## Response of a three-isomer network to a changed condition

1,2,3-, 1,2,4- and 1,3,5-Trimethylbenzene (species 1, 2, 3) interconvert by first-order steps on an acid catalyst of constant activity and temperature. Their mole fractions form the column $a$, with $\dot a=Ka$. For $i\neq j$, $K_{ij}\ge 0$ is the rate constant from $j$ to $i$, and each column of $K$ sums to zero. Detailed balance holds at the equilibrium composition $p$, so $KD$ is symmetric, with $D=\mathrm{diag}(p)$.

With $Kx_j=-L_jx_j$ and $0<L_1<L_2$,

$$a=p+b_1x_1+b_2x_2,\qquad b_j=b_j(0)\,e^{-L_jt}.$$

If one $b_j$ is zero, the path is straight. Otherwise $\ln|b_2|$ against $\ln|b_1|$ has slope $r=L_2/L_1$.

The model has these assumed values: $p=(0.1,0.6,0.3)$, $L_1=0.01$ s$^{-1}$, $r=2$, and a feed $f=(0,0.3,0.7)$ that lies on the slow straight path. Take $x_1=f-p$, so that $b_1(0)=1$.

**Question.** Predict the effect of each change, made separately:

- **A.** Every rate constant doubles. What happens to the species 3 fraction at the original half-time $t_h=\ln 2/L_1$?
- **B.** The feed becomes $f+x_2$, with $x_2$ as scaled below. What happens to the species 1 fraction at $t_h$?
- **C.** $r$ rises to 2.2 at fixed $p$, $x_1$ and $L_1$. What happens to $K_{31}$?

### Reasoning

Symmetry of $KD$ gives $(L_i-L_j)\,x_i^TD^{-1}x_j=0$, so eigenvectors with different $L$ are orthogonal in this sense. Orthogonality to $p$ means that the components of $x_2$ sum to zero. Orthogonality to $x_1$ then fixes its direction:

$$x_2=s\,(1,1,1)^T\times D^{-1}x_1 .$$

The choice $s=0.06$ gives $x_2=(0.11,-0.14,0.03)$.

**A.** Doubling $K$ keeps its eigenvectors, so the path is unchanged and is traversed twice as fast. At $t_h$, $b_1$ is 1/4 instead of 1/2. Species 3 exceeds its equilibrium fraction on this path, so its fraction falls.

**B.** The slow amplitude is unaffected. The added fast amplitude has shrunk to $2^{-r}=1/4$. Since $x_2$ has a positive first component, species 1 rises by a quarter of its initial excess.

**C.** Let $X=(p,x_1,x_2)$ and $n_j=x_j^TD^{-1}x_j$. Orthogonality makes $x_j^TD^{-1}/n_j$ the rows of $X^{-1}$ belonging to $x_1$ and $x_2$, so $K=-X\,\mathrm{diag}(0,L_1,L_2)\,X^{-1}$ gives

$$\frac{K_{31}}{L_1}=-\frac{1}{p_1}\left[\frac{(x_1)_3(x_1)_1}{n_1}+r\,\frac{(x_2)_3(x_2)_1}{n_2}\right].$$

Components 1 and 3 have opposite signs in $x_1$ and equal signs in $x_2$. A faster second mode therefore *lowers* this rate constant. It vanishes at

$$r_*=-\frac{(x_1)_3(x_1)_1\,n_2}{(x_2)_3(x_2)_1\,n_1},$$

so $K_{31}\propto r_*-r$, and its fractional fall is $\Delta r/(r_*-r)$.

### Calculation

| Change | Quantity | Before | After |
|---|---|---:|---:|
| A | species 3 fraction at $t_h=69.3$ s | 0.500 | 0.400 |
| B | species 1 fraction at $t_h$ | 0.0500 | 0.0775 |
| C | $K_{31}/L_1$ | 0.0894 | 0.0472 |

In C, $r_*=2.42$. A rise of 10 % in $L_2$ lowers $K_{31}$ by 47.1 %. With these $p$ and $x_1$, any $r>r_*$ would require a negative rate constant and is excluded.

$K_{31}$ falls linearly as $r$ rises and changes sign at $r_*$, while $K_{32}$, the other rate constant into species 3, increases. Both are plotted in units of $L_1$ against $r$, with $p=(0.1,0.6,0.3)$ and $x_1=(-0.1,-0.3,0.4)$ held fixed.

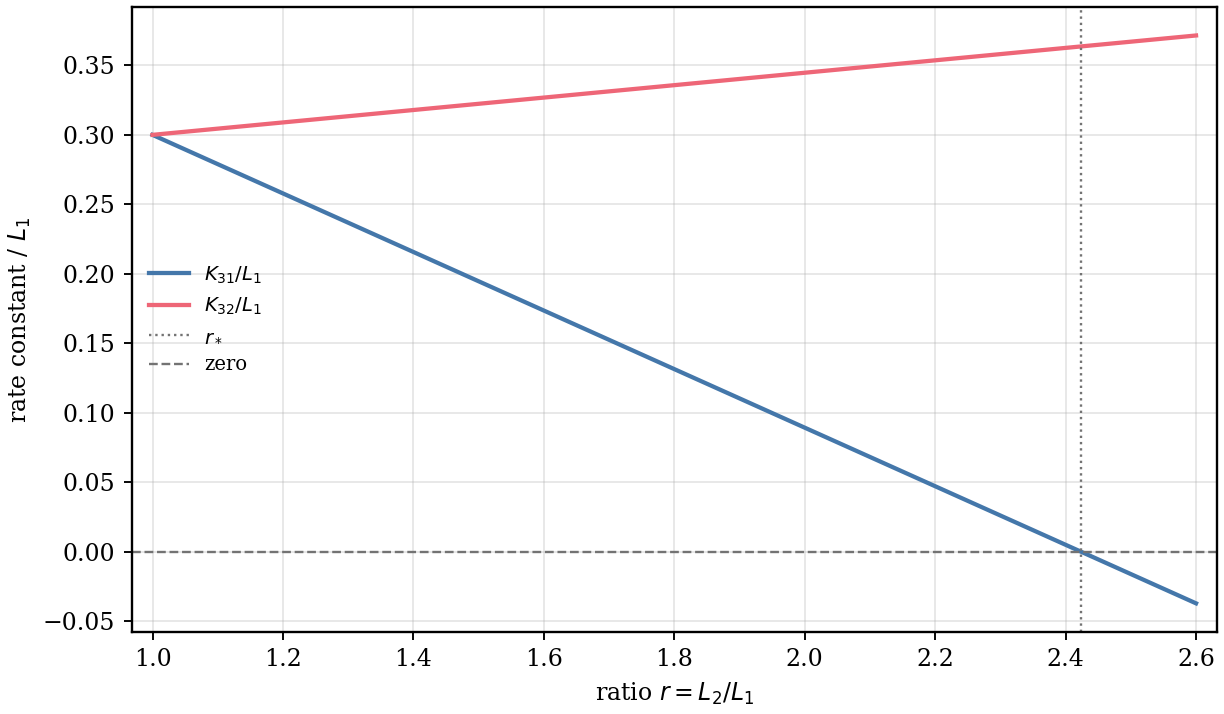

The run from $f$ cannot reveal change C, because $b_2=0$ throughout. A curved path supplies $r$ and hence $K/L_1$; one timed composition with $b_1\neq0$, from a feed of known $b_1(0)$, then supplies $L_1$.